# The Furry–Sommerfeld–Maue wavefunction

The Furry–Sommerfeld–Maue (FSM) wavefunction is a closed-form approximation to the continuum state of a Dirac electron with a given asymptotic momentum in a Coulomb field. It is obtained by squaring the Dirac equation, solving the part that contains the $1/r$ potential to all orders, and iterating once in the term that couples the spin to the electric field.

## 1. Premises and conventions

We use units with $\hbar=c=1$ and write $\alpha_{\rm f}$ for the fine-structure constant. The derivation rests on three premises.

1. The nucleus is a fixed, unscreened point charge of charge number $Z$. The potential energy of the electron is $V=-a/r$, with $a=Z\alpha_{\rm f}$ and $0<a<\sqrt3/2$.
2. The electron, of mass $m$ and total energy $E>m$, obeys the one-particle Dirac equation.
3. The terms of the squared Dirac equation that are proportional to $1/r^2$ and contain $a$ are a perturbation, kept to first order in $a$. Section 9 expresses this premise as inequalities.

The Dirac equation is

$$
(H-E)\psi=0,\qquad H=H_0+V,\qquad H_0=-i\boldsymbol\alpha\cdot\nabla+\beta m . \tag{1}
$$

All differential equations are understood for $r>0$. In the standard representation, $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its two off-diagonal blocks and $\beta=\mathrm{diag}(1,1,-1,-1)$. These Hermitian matrices satisfy

$$
\alpha_j\alpha_l+\alpha_l\alpha_j=2\delta_{jl},\qquad \alpha_j\beta+\beta\alpha_j=0,\qquad \beta^2=1 . \tag{2}
$$

It follows that $(\boldsymbol\alpha\cdot\mathbf A)^2=\mathbf A^2$ for a vector with commuting components, and that $H_0^2=-\nabla^2+m^2$.

The asymptotic momentum is $\mathbf p$. Its magnitude, the speed and the Sommerfeld parameter are

$$
p=\sqrt{E^2-m^2},\qquad v=\frac pE,\qquad \eta=\frac{aE}{p}=\frac av .
$$

With this convention $\eta$ is positive for attraction. A hat marks a unit vector, and $\theta$ is the angle between $\mathbf r$ and $\mathbf p$.

The free spinor $u=u(\mathbf p)$, in any spin state, is defined by

$$
h(\mathbf p)\,u=Eu,\qquad h(\mathbf p)=\boldsymbol\alpha\cdot\mathbf p+\beta m,\qquad u^\dagger u=1 .
$$

Equation (2) gives an anticommutator, and its expectation value in $u$ gives the free current:

$$
h(\mathbf p)\,\boldsymbol\alpha+\boldsymbol\alpha\,h(\mathbf p)=2\mathbf p,\qquad u^\dagger\boldsymbol\alpha u=\frac{\mathbf p}{E}. \tag{3}
$$

The size of a spinor at a point is measured by $\|\psi\|=(\psi^\dagger\psi)^{1/2}$.

We seek two states. At large distance $\psi^{(+)}$ is to consist of the plane wave $e^{i\mathbf p\cdot\mathbf r}u$ with unit amplitude and an outgoing spherical wave, while $\psi^{(-)}$ is to consist of the same plane wave and an incoming spherical wave. Each of these waves may carry a phase logarithmic in $r$.

## 2. The squared equation

Write (1) as $(E-V-H_0)\psi=0$ and apply the operator $E-V+H_0$ from the left. The cross terms form a commutator:

$$
\left\{(E-V)^2-H_0^2+[H_0,\,E-V]\right\}\psi=0 .
$$

The mass term of $H_0$ commutes with $V$, and the derivative term gives $[H_0,E-V]=i\boldsymbol\alpha\cdot(\nabla V)$. Expanding the square and using $E^2-m^2=p^2$, we obtain

$$
\left(\nabla^2+p^2-2EV\right)\psi=-\left[i\boldsymbol\alpha\cdot(\nabla V)+V^2\right]\psi . \tag{4}
$$

For the Coulomb potential $\nabla V=a\hat{\mathbf r}/r^2$ and $-2EV=2\eta p/r$, so that

$$
\left(\nabla^2+p^2+\frac{2\eta p}{r}\right)\psi=-\frac{ia\,\boldsymbol\alpha\cdot\hat{\mathbf r}+a^2}{r^2}\,\psi . \tag{5}
$$

The operator on the left is a multiple of the unit matrix, and the charge enters it through $\eta$. Premise 3 means that $\eta$ is retained to all orders while the explicit powers of $a$ on the right are counted. We therefore write $\psi\approx\psi_0+\psi_1$, with

$$
\left(\nabla^2+p^2-2EV\right)\psi_0=0, \tag{6}
$$

$$
\left(\nabla^2+p^2-2EV\right)\psi_1=-i\boldsymbol\alpha\cdot(\nabla V)\,\psi_0 . \tag{7}
$$

Every solution of (1) solves (4). The converse does not follow, because (4) is also satisfied when $(E-V-H_0)\psi$ is a nonzero function annihilated by $E-V+H_0$. The result of the iteration must therefore be substituted into (1), which is done in Section 5.

## 3. The zeroth order

Put $\psi_0=Ne^{i\mathbf p\cdot\mathbf r}F(\mathbf r)\,u$, with a constant $N$ and a scalar function $F$. Moving the plane wave through the Laplacian replaces $\nabla$ by $\nabla+i\mathbf p$ and cancels the term $p^2$. Equation (6) becomes

$$
\mathcal LF=0,\qquad \mathcal L=\nabla^2+2i\,\mathbf p\cdot\nabla-2EV . \tag{8}
$$

We look for a solution that depends on the single variable

$$
\xi=pr-\mathbf p\cdot\mathbf r=2pr\sin^2\frac\theta2\ \ge 0 .
$$

Its derivatives are

$$
\nabla\xi=p(\hat{\mathbf r}-\hat{\mathbf p}),\qquad (\nabla\xi)^2=\frac{2p\xi}{r},\qquad \nabla^2\xi=\frac{2p}{r},\qquad \mathbf p\cdot\nabla\xi=-\frac{p\xi}{r}.
$$

By the chain rule every term of $\mathcal LF$ contains the factor $2p/r$. Removing it leaves an ordinary differential equation, in which a prime denotes $d/d\xi$:

$$
\xi F''+(1-i\xi)F'+\eta F=0 . \tag{9}
$$

With $z=i\xi$ this is Kummer's equation, $zy_{zz}+(c-z)y_z-by=0$, for $b=i\eta$ and $c=1$. The solution regular at $z=0$ is the confluent hypergeometric function

$$
{}_1F_1(b;c;z)=\sum_{n=0}^\infty\frac{(b)_n}{(c)_n}\frac{z^n}{n!},
$$

where $(b)_n=b(b+1)\cdots(b+n-1)$ and $(b)_0=1$. For $c=1$ the second solution contains $\ln z$. It would be singular along the whole forward axis $\theta=0$ and is excluded.

Differentiating the series term by term gives $(b/c)\,{}_1F_1(b+1;c+1;z)$. The solution and its derivative are thus

$$
F={}_1F_1(i\eta;1;i\xi),\qquad F'=-\eta G,\qquad G={}_1F_1(1+i\eta;2;i\xi), \tag{10}
$$

with $F=G=1$ at $\xi=0$.

The constant $N$ is fixed by the behaviour at large distance. For real $\xi\to+\infty$ at fixed $b$ and $c$, the asymptotic expansion of Kummer's function is

$$
{}_1F_1(b;c;i\xi)\simeq\frac{\Gamma(c)}{\Gamma(c-b)}\,e^{i\pi b/2}\,\xi^{-b}+\frac{\Gamma(c)}{\Gamma(b)}\,e^{i\pi(b-c)/2}\,\xi^{b-c}\,e^{i\xi}, \tag{11}
$$

where each term carries a factor $1+O(1/\xi)$. For $F$ the first term is $e^{-\pi\eta/2}e^{-i\eta\ln\xi}/\Gamma(1-i\eta)$. The plane wave has unit amplitude if we choose

$$
N=e^{\pi\eta/2}\,\Gamma(1-i\eta),\qquad |N|^2=\frac{2\pi\eta}{1-e^{-2\pi\eta}} . \tag{12}
$$

The modulus follows from the reflection formula, in the form $|\Gamma(1-i\eta)|^2=\pi\eta/\sinh\pi\eta$.

## 4. The first iteration

Put $\psi_1=Ne^{i\mathbf p\cdot\mathbf r}\,\Phi(\mathbf r)\,u$, where $\Phi$ is a $4\times4$ matrix function. Equation (7) is satisfied if

$$
\mathcal L\Phi=-i\boldsymbol\alpha\cdot(\nabla V)\,F . \tag{13}
$$

This inhomogeneous equation is solved by differentiating the homogeneous one. The first two terms of $\mathcal L$ have constant coefficients and commute with the gradient, while the third gives $\nabla(VF)=V\nabla F+(\nabla V)F$. The gradient of (8) is therefore

$$
\mathcal L(\nabla F)=2E\,(\nabla V)\,F .
$$

Take the scalar product with the constant matrix vector $-i\boldsymbol\alpha/2E$, which commutes with $\mathcal L$. The right side becomes that of (13), so a solution is

$$
\Phi=-\frac{i}{2E}\,\boldsymbol\alpha\cdot\nabla F . \tag{14}
$$

Adding $\psi_0$ and $\psi_1$ gives the **Furry–Sommerfeld–Maue wavefunction**

$$
\boxed{\;\psi^{(+)}=e^{\pi\eta/2}\,\Gamma(1-i\eta)\,e^{i\mathbf p\cdot\mathbf r}\left(1-\frac{i\boldsymbol\alpha\cdot\nabla}{2E}\right){}_1F_1\!\big(i\eta;1;i(pr-\mathbf p\cdot\mathbf r)\big)\,u(\mathbf p)\;} \tag{15}
$$

The gradient acts on the hypergeometric function and not on the plane wave.

To carry out the differentiation, use (10) and $\nabla\xi$ to write $\nabla F=-\eta p\,(\hat{\mathbf r}-\hat{\mathbf p})\,G$. Since $\eta p/E=a$,

$$
\psi^{(+)}=Ne^{i\mathbf p\cdot\mathbf r}\left[F+\frac{ia}{2}\,\boldsymbol\alpha\cdot(\hat{\mathbf r}-\hat{\mathbf p})\,G\right]u . \tag{16}
$$

At fixed $\eta$ the correction is thus of first order in $a$, as the counting of Section 2 requires. When (16) is inserted into (4), the terms left unbalanced are

$$
V^2(\psi_0+\psi_1)+i\boldsymbol\alpha\cdot(\nabla V)\,\psi_1 .
$$

The first comes from dropping $a^2/r^2$ and the second from stopping after one iteration. Both contain at least two explicit powers of $a$.

Equation (7) would allow a solution of (6) to be added to $\psi_1$. Sections 5 and 7 show that (15), with nothing added, satisfies the Dirac equation to first order and obeys the boundary condition.

## 5. Substitution into the Dirac equation

Moving the plane wave through $H-E$ turns this operator into $h-E-i\boldsymbol\alpha\cdot\nabla+V$, where $h=h(\mathbf p)$. Because $(h-E)u=0$, its action on the zeroth-order term is

$$
(h-E-i\boldsymbol\alpha\cdot\nabla+V)\,Fu=\left(-i\boldsymbol\alpha\cdot\nabla F+VF\right)u . \tag{17}
$$

For the first-order term we need two identities. The anticommutator (3), together with $hu=Eu$, gives

$$
(h-E)(\boldsymbol\alpha\cdot\nabla F)\,u=\left(2\,\mathbf p\cdot\nabla F-2E\,\boldsymbol\alpha\cdot\nabla F\right)u ,
$$

and (2) gives $(\boldsymbol\alpha\cdot\nabla)(\boldsymbol\alpha\cdot\nabla F)=\nabla^2F$. With (14), these yield

$$
(h-E-i\boldsymbol\alpha\cdot\nabla+V)\,\Phi u=\left(-\frac iE\,\mathbf p\cdot\nabla F+i\boldsymbol\alpha\cdot\nabla F-\frac{\nabla^2F}{2E}+V\Phi\right)u . \tag{18}
$$

In the sum of (17) and (18) the terms $\mp i\boldsymbol\alpha\cdot\nabla F$ cancel. The three scalar terms combine into $-\mathcal LF/2E$, which vanishes by (8). One term remains:

$$
(H-E)\,\psi^{(+)}=V\psi_1 . \tag{19}
$$

Both $V$ and $\psi_1$ contain a factor $a$, so this residual is of second order. By (17), the function $\psi_0$ without the correction leaves the first-order residual $V\psi_0+2E\psi_1$. The iteration therefore removes the first-order error of the Dirac equation itself, as well as that of its square.

## 6. Bounds and density

The correction and the residual can be bounded at all points. With $F'=-\eta G$, equation (9) becomes

$$
\xi G'+(1-i\xi)\,G=F . \tag{20}
$$

Consider the real function $Q=|F|^2+\eta\xi|G|^2$. Its derivative is

$$
Q'=-2\eta\,\mathrm{Re}(F^*G)+\eta|G|^2+2\eta\,\mathrm{Re}\!\left(G^*\left[F-(1-i\xi)G\right]\right)=-\eta|G|^2 .
$$

Since $\eta>0$ and $Q(0)=1$, we have $Q\le1$, and hence $|F|\le1$, for all $\xi\ge0$.

Equation (20) can also be written as $(\xi G)'-i\xi G=F$. Integration with the factor $e^{-i\xi}$ gives

$$
\xi\,G(\xi)=\int_0^\xi e^{i(\xi-t)}F(t)\,dt .
$$

The integrand has modulus at most 1, so $|G|\le1$ as well.

The Hermitian matrix $\boldsymbol\alpha\cdot(\hat{\mathbf r}-\hat{\mathbf p})$ has the square $|\hat{\mathbf r}-\hat{\mathbf p}|^2=4\sin^2(\theta/2)$. Equations (16) and (19) then give

$$
\|\psi_1\|=a\,|NG|\sin\frac\theta2\le a|N|,\qquad \big\|(H-E)\psi^{(+)}\big\|=\frac ar\,\|\psi_1\|\le\frac{a^2|N|}{r}. \tag{21}
$$

The largest value of $\|\psi_0\|=|NF|$ is $|N|$, which is reached at the nucleus and on the forward axis. The correction nowhere exceeds the fraction $a$ of this value, whatever the size of $\eta$, and it vanishes on the forward axis.

The density follows from (16). The cross term needs $u^\dagger\boldsymbol\alpha\cdot(\hat{\mathbf r}-\hat{\mathbf p})u=-2v\sin^2(\theta/2)$, which is a consequence of (3). The result is

$$
\psi^{(+)\dagger}\psi^{(+)}=|N|^2\left[|F|^2+\left(2av\,\mathrm{Im}(F^*G)+a^2|G|^2\right)\sin^2\frac\theta2\right] \tag{22}
$$

for any spin state. As $r\to0$ it tends to $|N|^2[1+a^2\sin^2(\theta/2)]$. The direction-dependent part of this limit is of the order omitted by premise 3, so to first order the density at the nucleus is $|N|^2$.

## 7. The boundary condition and the scattered wave

Define the phase $\sigma_0=\arg\Gamma(1-i\eta)$. Applying (11) to $F$ and $G$, and using $1/\Gamma(i\eta)=i\eta/\Gamma(1+i\eta)$, we find

$$
NF\simeq e^{-i\eta\ln\xi}+\frac{\eta}{\xi}\,e^{i(\xi+\eta\ln\xi+2\sigma_0)},\qquad NG\simeq\frac i\xi\left[e^{-i\eta\ln\xi}-e^{i(\xi+\eta\ln\xi+2\sigma_0)}\right]. \tag{23}
$$

At fixed $\theta\ne0$ the function $G$ falls as $1/r$. The correction $\psi_1$ therefore leaves the amplitude of the plane wave unchanged, and the residual (19) falls as $1/r^2$.

The terms with $e^{i\xi}$ combine with the plane wave into $e^{ipr}$, and no term contains $e^{-ipr}$. Insert (23) into (16), introduce the scattered momentum $\mathbf p'=p\hat{\mathbf r}$, and use $a/\eta=p/E$. The leading terms of the two waves are

$$
\psi^{(+)}\simeq e^{i(\mathbf p\cdot\mathbf r-\eta\ln\xi)}\,u+f(\theta)\,\frac{e^{i(pr+\eta\ln2pr)}}{r}\,w , \tag{24}
$$

$$
f(\theta)=\frac{\eta\,e^{2i\sigma_0+i\eta\ln\sin^2(\theta/2)}}{2p\sin^2(\theta/2)},\qquad w=\left[1+\frac{\boldsymbol\alpha\cdot(\mathbf p'-\mathbf p)}{2E}\right]u .
$$

This is the form required of $\psi^{(+)}$ in Section 1.

Since $h(\mathbf p')=h(\mathbf p)+\boldsymbol\alpha\cdot(\mathbf p'-\mathbf p)$, the scattered spinor can be written as

$$
w=\Lambda u,\qquad \Lambda=\frac{E+h(\mathbf p')}{2E}.
$$

Because $h(\mathbf p')^2=E^2$, the matrix $\Lambda$ is the Hermitian projector on the positive-energy states of momentum $\mathbf p'$. The gradient term in (15) thus converts the incident spinor into a free spinor that belongs to the direction of scattering. Its squared norm follows from $\Lambda^2=\Lambda$ and (3):

$$
w^\dagger w=u^\dagger\Lambda u=1+\frac{\mathbf p\cdot(\mathbf p'-\mathbf p)}{2E^2}=1-v^2\sin^2\frac\theta2 .
$$

By (3), the incident current is $v$ and the radial scattered current is $v|f|^2w^\dagger w/r^2$. The elastic cross section carried by the FSM function is therefore

$$
\frac{d\sigma}{d\Omega}=\frac{a^2}{4p^2v^2\sin^4(\theta/2)}\left(1-v^2\sin^2\frac\theta2\right). \tag{25}
$$

The first factor is the Rutherford cross section, which comes from $\psi_0$. The second is the Mott spin factor, which comes from including $\psi_1$.

## 8. The state with an incoming spherical wave

Complex conjugation combined with $\mathbf p\to-\mathbf p$ leaves $\mathcal L$ unchanged. Hence $F^*$, evaluated at $\xi_-=pr+\mathbf p\cdot\mathbf r$, is another solution of (8). The steps leading to (14) and (19) used no property of $F$ other than $\mathcal LF=0$, so they apply to this solution too. With the normalization constant $N^*$,

$$
\psi^{(-)}=e^{\pi\eta/2}\,\Gamma(1+i\eta)\,e^{i\mathbf p\cdot\mathbf r}\left(1-\frac{i\boldsymbol\alpha\cdot\nabla}{2E}\right){}_1F_1\!\big(-i\eta;1;-i(pr+\mathbf p\cdot\mathbf r)\big)\,u(\mathbf p). \tag{26}
$$

Since $\nabla\xi_-=p(\hat{\mathbf r}+\hat{\mathbf p})$, the explicit form is

$$
\psi^{(-)}=N^*e^{i\mathbf p\cdot\mathbf r}\left[F^*(\xi_-)+\frac{ia}{2}\,\boldsymbol\alpha\cdot(\hat{\mathbf r}+\hat{\mathbf p})\,G^*(\xi_-)\right]u .
$$

For $\theta\ne\pi$, the complex conjugate of (23) gives a plane wave of unit amplitude and a term containing $e^{i\mathbf p\cdot\mathbf r-i\xi_-}=e^{-ipr}$, which is an incoming spherical wave. In the cross term of the density, both the spinor expectation value and the imaginary part change sign. Equations (21) and (22) therefore hold for $\psi^{(-)}$ with $\theta$ replaced by $\pi-\theta$.

## 9. The range of validity

The effect of the omitted terms can be found for each partial wave. In terms of the orbital angular momentum $\mathbf L$, the full squared equation (5) reads

$$
\left(\frac1r\frac{\partial^2}{\partial r^2}\,r+p^2+\frac{2\eta p}{r}-\frac{K}{r^2}\right)\psi=0,\qquad K=\mathbf L^2-a^2-ia\,\boldsymbol\alpha\cdot\hat{\mathbf r}.
$$

Fix the total angular momentum $j$ and its projection, and let $k=j+\tfrac12$. There are two spinor spherical harmonics, with orbital quantum numbers $k$ and $k-1$. We choose their phases so that $\boldsymbol\sigma\cdot\hat{\mathbf r}$ maps each into minus the other.

Let $\chi_1$ be the four-spinor with the first harmonic in one pair of components, upper or lower, and zeros in the other pair. Let $\chi_2$ have the second harmonic in the opposite pair. The operator $K$ maps the span of $\chi_1$ and $\chi_2$ into itself, with the matrix

$$
K=\begin{pmatrix}k(k+1)-a^2&ia\\ ia&k(k-1)-a^2\end{pmatrix}.
$$

With $\gamma=\sqrt{k^2-a^2}$, its trace is $2\gamma^2$ and its determinant is $\gamma^4-\gamma^2$. The eigenvalues are therefore $\lambda(\lambda+1)$ with $\lambda=\gamma$ and $\lambda=\gamma-1$. The corresponding eigenvectors are

$$
\chi_1+\frac{ia}{k+\gamma}\,\chi_2,\qquad \chi_2-\frac{ia}{k+\gamma}\,\chi_1 .
$$

The term of $K$ linear in $a$ is off-diagonal. Taken to first order, it mixes $\chi_1$ and $\chi_2$ with coefficients $\pm ia/2k$ and leaves the orders $\lambda$ at the integers $k$ and $k-1$. Premise 3 thus replaces $\gamma$ by $k$, and the neglected difference is

$$
\epsilon_k=k-\gamma=\frac{a^2}{k+\gamma}. \tag{27}
$$

The relative error of the mixing coefficients is $\epsilon_k/2k$. The change of order also affects the phase at large distance and the power law at small distance.

**Large distance.** For a given $\lambda$, the substitution $R=r^\lambda e^{-ipr}y(2ipr)$ reduces the radial equation to Kummer's equation. The solution that behaves as $r^\lambda$ at the origin is

$$
R=r^\lambda e^{-ipr}\,{}_1F_1(\lambda+1+i\eta;\,2\lambda+2;\,2ipr).
$$

By (11), it is asymptotically proportional to $r^{-1}\sin[pr+\eta\ln2pr+\delta(\lambda)]$, where

$$
\delta(\lambda)=-\frac{\pi\lambda}{2}+\arg\Gamma(\lambda+1-i\eta).
$$

The partial-fraction series of the digamma function gives

$$
-\frac{d\delta}{d\lambda}=\frac\pi2+\sum_{n=0}^\infty\frac{\eta}{(n+\lambda+1)^2+\eta^2}.
$$

Premise 1 ensures $\gamma>\tfrac12$, and so $\lambda>-\tfrac12$. The sum is positive and smaller than its value at $\lambda=-\tfrac12$, which is $\tfrac\pi2\tanh\pi\eta<\tfrac\pi2$. Integrating over an interval of length $\epsilon_k$ bounds the omitted phase:

$$
\Delta_k=\delta(\gamma-1)-\delta(k-1),\qquad \frac\pi2\,\epsilon_k<\Delta_k<\pi\epsilon_k . \tag{28}
$$

The same bounds hold for $\delta(\gamma)-\delta(k)$, and they do not depend on $\eta$.

**Small distance.** For $r\ll r_c=1/[p(1+\eta)]$, the terms $p^2$ and $2\eta p/r$ are small compared with $1/r^2$, and $R\propto r^\lambda$. If the powers with the true and the integer order are matched at $r_c$, they differ at smaller $r$ by the factor $(r_c/r)^{\epsilon_k}$. For $k=1$ the true power $r^{\gamma-1}$ diverges at the origin, whereas the FSM function is bounded by Section 6.

Premise 3 therefore holds for the partial waves and radii that satisfy

$$
\pi\epsilon_k\ll1\qquad\text{and, for }r<r_c,\qquad \epsilon_k\ln\frac{r_c}{r}\ll1 . \tag{29}
$$

Since $\epsilon_k$ decreases with $k$, the first condition covers all partial waves when it holds for $k=1$. Since $\epsilon_k<a^2/k$, it also holds for any allowed $a$ in the waves with $k\gg\pi a^2$. Neither condition requires $\eta$ to be small.

## 10. Illustration: bremsstrahlung on aluminium

An electron of kinetic energy 1 MeV emits a photon of energy $\omega$ = 0.9 MeV in the field of an aluminium nucleus, $Z$ = 13. The nucleus is described by premise 1, so the numbers below are those of a bare point charge. The coupling is $a$ = 0.0949, and the electron rest energy is 0.511 MeV.

Let the photon have direction $\hat{\mathbf n}$ and polarization $\mathbf e$. To first order in the radiation field, the emission amplitude is proportional to

$$
M=\int d^3r\;\psi_{\rm f}^{(-)\dagger}\,\boldsymbol\alpha\cdot\mathbf e^*\,e^{-i\omega\hat{\mathbf n}\cdot\mathbf r}\,\psi_{\rm i}^{(+)} .
$$

The initial state is (15). The final state, which is specified by the momentum of the departing electron, is (26). Because the nucleus is fixed, $E_{\rm f}=E_{\rm i}-\omega$.

The three plane-wave factors combine into $e^{i\mathbf q\cdot\mathbf r}$, with $\mathbf q=\mathbf p_{\rm i}-\mathbf p_{\rm f}-\omega\hat{\mathbf n}$. By the triangle inequality, $q$ is at least $q_{\min}=p_{\rm i}-p_{\rm f}-\omega$, which is positive because $dp/dE=1/v>1$. The longest distance along $\mathbf q$ over which this factor advances by one radian is $r_0=1/q_{\min}$. Here $q_{\min}$ = 0.187 MeV/$c$ and $r_0$ = 1055 fm, and at this radius $|V|$ = 17.7 keV.

We evaluate each state at $r=r_0$, at right angles to its own momentum. There $\xi=\xi_-=pr_0$, and (21) and (22) take the same form for both states. The last two rows of the table are the omitted phases (28).

| Quantity | Initial state $\psi_{\rm i}^{(+)}$ | Final state $\psi_{\rm f}^{(-)}$ |
|---|---|---|
| $E$ (MeV) | 1.511 | 0.611 |
| $p$ (MeV/$c$) | 1.422 | 0.335 |
| $v$ | 0.941 | 0.548 |
| $\eta$ | 0.101 | 0.173 |
| $\lvert N\rvert^2$ | 1.35 | 1.64 |
| $pr_0$ | 7.60 | 1.79 |
| $\psi_0^\dagger\psi_0$ | 0.996 | 0.963 |
| $\psi^\dagger\psi$, from (22) | 1.011 | 1.008 |
| $\Vert\psi_1\Vert/\Vert\psi_0\Vert$ | 0.0139 | 0.0646 |
| $\Vert(H-E)\psi\Vert/\Vert\psi_0\Vert$ (keV) | 0.247 | 1.15 |
| $\Delta_1$ (rad) | 0.00783 | 0.00835 |
| $\Delta_5$ (rad) | 0.00143 | 0.00145 |

The distortion retained through $\eta$ raises the density at the nucleus above the plane-wave value by 35 % in the initial state and by 64 % in the slower final state. At the chosen points the correction $\psi_1$ is less than a tenth of $\psi_0$ in norm. By (19), the residual is then less than a tenth of the potential term $V\psi_0$.

The density $\psi^\dagger\psi$ from (22) is plotted with its zeroth-order part $\psi_0^\dagger\psi_0$ against $r$ at $\theta=\pi/2$, for the initial state ($\eta$ = 0.101) and the final state ($\eta$ = 0.173) at $a$ = 0.0949. It starts close to $|N|^2$, falls over a distance of order $1/p$, which is longer for the slower electron, and approaches the plane-wave value in decaying oscillations. The correction $\psi_1$ raises the density by an amount that is small compared with the enhancement at the nucleus.

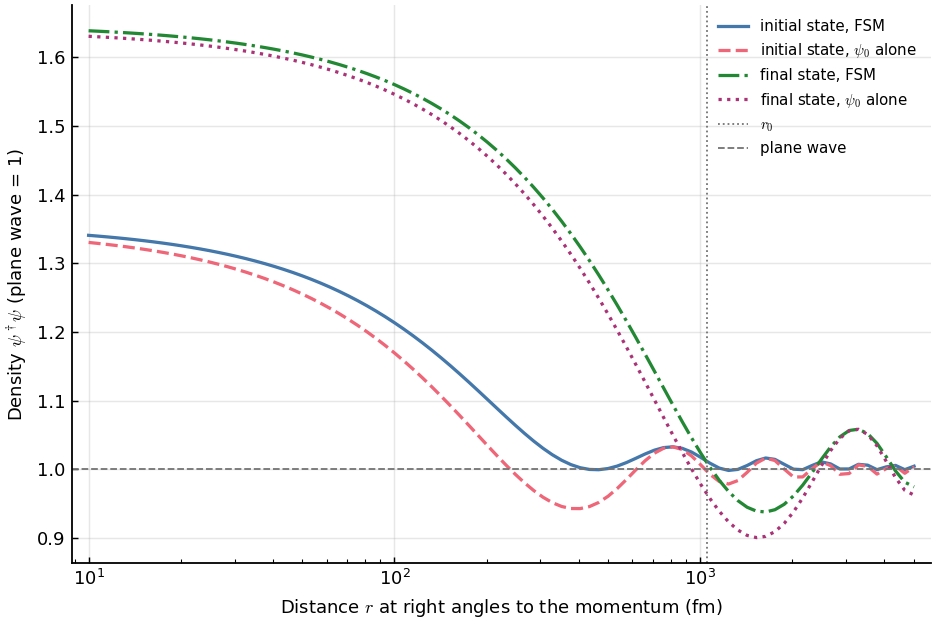

The omitted terms are governed by $\epsilon_1$ = 0.00451. The radius $r_c$ is 126 fm for the initial state and 502 fm for the final state. At $r$ = 10 fm the omitted factor $(r_c/r)^{\epsilon_1}$ is 1.011 and 1.018, respectively. By (28), the phase omitted in any partial wave of either state is below $\pi\epsilon_1$ = 0.0142 rad. Both FSM functions thus meet the conditions (29) in every partial wave, from this radius outward.